Karhunen–Loève modes of exponentially correlated oxide thickness

1. Model and result

Let x be the position along one direction of a lithography field, −a ≤ x ≤ a, and let u(x) be the oxide thickness minus its ensemble mean at x. Angle brackets denote the ensemble average. Integrals without stated limits run from −a to a. We take as our model the covariance

  C(x, y) = ⟨u(x)u(y)⟩ = s² exp(−c|x − y|),   (1)

where s > 0 is the standard deviation of the thickness and 1/c > 0 is the correlation length. The modes are the real eigenfunctions of the covariance operator K:

  (Kf)(x) = ∫ C(x, y) f(y) dy = λ f(x),  with ∫ f² dx = 1.   (2)

The covariance is continuous and the interval is closed and bounded, so the Karhunen–Loève theorem applies. It gives the expansion u(x) = Σ ξₙ fₙ(x), convergent in mean square, with uncorrelated amplitudes ξₙ = ∫ u fₙ dx of variance λₙ. With this normalisation a mode variance λₙ has the dimension thickness² × length. If a path delay shifts by τ = ∫ κ(x)u(x) dx, with a square-integrable sensitivity κ, its variance is therefore a sum over modes, ⟨τ²⟩ = Σ λₙ (∫ κ fₙ dx)².

The result to be derived is

  λ = 2cs²/(w² + c²),   (3)

where the wavenumber w is a positive root of one of two equations:

  even modes, f ∝ cos(wx):  c = w tan(wa),   (4a)
  odd modes, f ∝ sin(wx):  w = −c tan(wa).   (4b)

The root w = 0 of (4b) gives the zero function and is no mode. Negative roots repeat the modes of the positive ones.

Both derivations use the following way of numbering the roots. Put φ = arctan(c/w), which lies between 0 and π/2, and define

  P = c cos(wa) − w sin(wa) = −√(w² + c²) sin(wa − φ),
  Q = w cos(wa) + c sin(wa) = √(w² + c²) cos(wa − φ).   (5)

Equation (4a) is P = 0 and equation (4b) is Q = 0. One of them holds when wa − φ is a multiple of π/2:

  wa − arctan(c/w) = (n − 1)π/2,  n = 1, 2, 3, …   (6)

The left side rises strictly from −π/2 to infinity as w runs from 0 to infinity. Each n thus has one root wₙ, with (n − 1)π/2 < wₙa < nπ/2. The indices n = 1, 3, 5, … belong to the cosines and n = 2, 4, 6, … to the sines, and by (3) the variances decrease with n.

At a root, sin(2wa) = ±2cw/(w² + c²), with the upper sign for cosines. The integral of cos²(wx) is a + sin(2wa)/(2w), and that of sin²(wx) is a − sin(2wa)/(2w). Each cosine or sine is therefore normalised by dividing it by the square root of a + c/(wₙ² + c²).

2. First derivation: a boundary-value problem

The method is to turn the integral equation into a differential equation and solve that.

Step 1. Differentiate the integral.

For a square-integrable f, put g = Kf and split the integral at y = x, so that g = s²(L + R) with

  L(x) = ∫ exp(−c(x − y)) f(y) dy  over −a < y < x,
  R(x) = ∫ exp(−c(y − x)) f(y) dy  over x < y < a.

Differentiation gives L′ = f − cL and R′ = −f + cR almost everywhere. The terms in f cancel in the sum and add in the difference, so

  g′ = cs²(R − L),
  g″ = c²g − 2cs²f.   (7)

At the right edge R(a) = 0, which makes g = s²L and g′ = −cs²L there. At the left edge L(−a) = 0, which makes g = s²R and g′ = cs²R. Hence

  g′(a) = −c g(a),  g′(−a) = c g(−a).   (8)

Step 2. Insert the eigenvalue equation.

If Kf = 0, equation (7) gives f = 0, so zero is not an eigenvalue. An eigenfunction f = g/λ is then continuous, and by (7) it has a continuous second derivative. It obeys the edge conditions (8) and

  f″ = −w²f,  where w² = 2cs²/λ − c².   (9)

Solving this definition of w² for λ gives (3). It remains to find the allowed values of w².

Step 3. Show that w² is positive.

Multiply (9) by f, integrate by parts and use (8) in the boundary terms:

  w² ∫ f² dx = ∫ (f′)² dx + c[f(a)² + f(−a)²].   (10)

For the right side to vanish, f would have to be constant and zero at the edges, hence zero throughout. So w² > 0, which excludes linear and hyperbolic solutions. We choose w > 0 and write f = A cos(wx) + B sin(wx).

Step 4. Apply the edge conditions.

In terms of P and Q from (5), the two conditions (8) read

  AP + BQ = 0,  −AP + BQ = 0.

Thus AP = 0 and BQ = 0. Since P² + Q² = w² + c² is positive, P and Q cannot both vanish. A nonzero solution has either B = 0 and P = 0, which is the cosine with (4a), or A = 0 and Q = 0, which is the sine with (4b).

Step 5. Show that every root gives a mode.

Take such a cosine or sine, define λ by (3) and form the residual d = Kf − λf. Equations (7) and (9) give

  d″ − c²d = [λ(w² + c²) − 2cs²] f = 0.

Both Kf and f obey (8), so d does too. Identity (10) then holds for d with −c² in place of w². Its left side is at most zero and its right side is at least zero, which forces d = 0. Every positive root of (4a) or (4b) therefore solves (2), and by Step 4 there are no further modes.

3. Second derivation: a chain of cells

The method is to diagonalise the covariance matrix of a finite grid by algebra and then refine the grid. It uses none of the equations (7) to (10).

Step 1. Divide the field into cells.

Take m ≥ 2 cells of width h = 2a/m, with centres xⱼ = −a + (j − 1/2)h for j = 1, …, m. The samples uⱼ = u(xⱼ) have the covariance matrix s²M, where

  Mⱼₖ = ρ^|j − k|,  ρ = exp(−ch).

Define a stepped kernel equal to s²Mⱼₖ when x lies in cell j and y in cell k, and call its operator Kₘ. On functions that are constant in each cell, Kₘ acts as the matrix s²hM. It sends to zero every function whose mean vanishes in each cell. Its nonzero eigenvalues are thus those of s²hM.

Step 2. Invert the matrix.

For k < j, the difference uⱼ − ρuⱼ₋₁ is uncorrelated with uₖ, because

  ⟨(uⱼ − ρuⱼ₋₁)uₖ⟩ = s²[ρ^(j − k) − ρ·ρ^(j − 1 − k)] = 0.

Its variance is s²(1 − ρ²). The variables

  η₁ = u₁,  ηⱼ = (uⱼ − ρuⱼ₋₁)/√(1 − ρ²) for j = 2, …, m

are therefore uncorrelated, each with variance s². Write this linear map as η = Gu. Then GMGᵀ is the identity matrix, and so M⁻¹ = GᵀG. The matrix T = (1 − ρ²)M⁻¹ has the quadratic form

  vᵀTv = (1 − ρ²)v₁² + Σ (vⱼ − ρvⱼ₋₁)²,

with the sum over j = 2, …, m. Expanding the squares shows that T is tridiagonal. Its entries next to the diagonal are −ρ. Its diagonal entries are 1 + ρ², except for the first and last, which are 1.

Step 3. Solve the recurrence.

Every row of Tv = μv takes the form

  (1 + ρ²)vⱼ − ρ(vⱼ₋₁ + vⱼ₊₁) = μvⱼ,   (11)

provided that we define two extra components by

  v₀ = ρv₁,  vₘ₊₁ = ρvₘ.   (12)

Try vⱼ = cos(qxⱼ) or vⱼ = sin(qxⱼ) with 0 < qh < π, extending the formula for xⱼ to j = 0 and j = m + 1. For both choices vⱼ₋₁ + vⱼ₊₁ = 2 cos(qh) vⱼ, so (11) holds with

  μ = 1 + ρ² − 2ρ cos(qh).

The corresponding eigenvalue of s²hM is s²h(1 − ρ²)/μ. Dividing numerator and denominator by 2ρ gives

  Λ = s²h sinh(ch)/[cosh(ch) − cos(qh)].   (13)

Step 4. Satisfy the end rows.

Each trial vector is even or odd, so the two conditions (12) are equivalent. Take the second, with xₘ = a − h/2 and xₘ₊₁ = a + h/2. The addition theorems give

  cosine:  (1 − ρ) cos(qa) cos(qh/2) − (1 + ρ) sin(qa) sin(qh/2) = 0,
  sine:  (1 − ρ) sin(qa) cos(qh/2) + (1 + ρ) cos(qa) sin(qh/2) = 0.

Use (1 − ρ)/(1 + ρ) = tanh(ch/2), and abbreviate

  γ = (2/h) tanh(ch/2),  W = (2/h) tan(qh/2).

The conditions become γ cos(qa) − W sin(qa) = 0 and W cos(qa) + γ sin(qa) = 0. The trigonometry of (5) combines them into

  qa − arctan(γ/W) = (n − 1)π/2.   (14)

As q runs from 0 to π/h, the left side rises strictly from −π/2 to mπ/2. There is one root qₙ for each n = 1, …, m. None of the vectors vanishes, because neighbouring components differ in phase by less than π. By (13) their eigenvalues Λₙ are distinct and decrease with n. We have therefore found all m eigenvectors.

Step 5. Refine the grid.

Fix n and let m grow without bound. At any fixed q > 0 we have γ → c and W → q, so the left side of (14) tends to that of (6). These functions are strictly increasing, so the roots converge: qₙ → wₙ. In (13) the numerator has the leading term s²ch² and the denominator has the leading term (c² + qₙ²)h²/2. Hence

  Λₙ → 2cs²/(wₙ² + c²).

Step 6. Identify the limits with the modes of K.

Moving x and y to their cell centres changes |x − y| by at most h. The slope of s² exp(−cr) for r ≥ 0 is at most cs² in magnitude. The two kernels therefore differ by at most chs² at any point, and on an interval of length 2a the operator norm of K − Kₘ is at most 2achs².

Both operators are compact, symmetric and positive semidefinite. For such operators Weyl's inequality bounds the difference of the n-th largest eigenvalues by the norm of the difference of the operators:

  |λₙ − Λₙ| ≤ 2achs².   (15)

The bound tends to zero with h, so the limits in Step 5 are the positive eigenvalues of K, with none missing. The stepped eigenvectors converge uniformly to cos(wₙx) or sin(wₙx), and the equation Kₘv = Λₙv passes in the limit to (2). This establishes (3), (4a) and (4b) a second time.

4. The two routes on a model field

Take an assumed half-width a = 13 mm, an assumed correlation length 1/c = 10 mm and an assumed standard deviation s = 0.02 nm, so that ca = 1.30. By Mercer's theorem the variances add up to ∫ C(x, x) dx = 2as². Mode n thus carries the share λₙ/(2as²) of the thickness variance integrated over the field.

The continuum columns below follow from (6) and (3). The grid columns follow from (14) and (13) with m = 20 cells.

  n   parity   wₙa      qₙa      λₙ/(2as²)   Λₙ/(2as²)
  1   even     0.9432   0.9425   0.5040      0.5053
  2   odd      2.1207   2.1188   0.2101      0.2115
  3   even     3.4975   3.4940   0.0934      0.0946
  4   odd      4.9683   4.9632   0.0493      0.0505
  5   even     6.4811   6.4743   0.0298      0.0309

In this model the leading mode has the variance λ₁ = 0.00524 nm²·mm, and the five modes together carry 88.6 percent of the total. The last two columns differ by at most 0.0014, within the bound ch = 0.13 that (15) places on the shares.

The share of the leading mode rises toward one as the correlation length grows, while each higher mode passes through a maximum and then falls. The curves show λₙ/(2as²) from (6) and (3) for the first five modes, and their sum, against 1/c at the fixed half-width a = 13 mm, with the model field marked at 1/c = 10 mm. When 1/c is much smaller than a, the five shares draw together and their sum falls well below one, so the expansion needs many more modes.

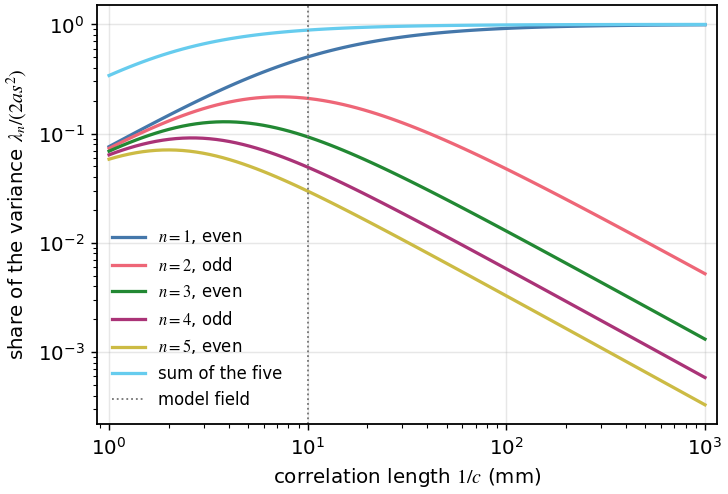

5. What each route assumes

Both routes take the covariance (1) on a single finite interval, with s and c positive and independent of position. Both weight all positions equally in (2), and both treat variation along one coordinate after the mean profile has been subtracted. They use second moments and need no Gaussian distribution. If u is also taken to be Gaussian, the uncorrelated amplitudes ξₙ are jointly Gaussian and hence independent.

The first route rests on the kernel being a Green's function: by (7) and (8), K/(2cs²) is the inverse of the operator c² − d²/dx² with the edge conditions (8). Those conditions follow from the kernel and the ends of the integral, so they put no extra constraint on the oxide at the field edge. The route differentiates the modes, whose smoothness it proves, and needs no derivative of the random profile u. It also shows that zero is not an eigenvalue, so by the spectral theorem the modes form a complete orthonormal basis of the square-integrable functions.

The second route rests on correlations multiplying along the line: for x < y < z, the correlation coefficient between x and z is the product of those between x and y and between y and z. This property makes the inverse matrix tridiagonal. Equal cell widths give the recurrence (11) constant coefficients. The passage to the continuum needs the bounded slope of the kernel and Weyl's inequality. The route finds every mode of positive variance, which is what the expansion of u requires, and it also gives the modes (13) and (14) of a grid with any number m ≥ 2 of equal cells.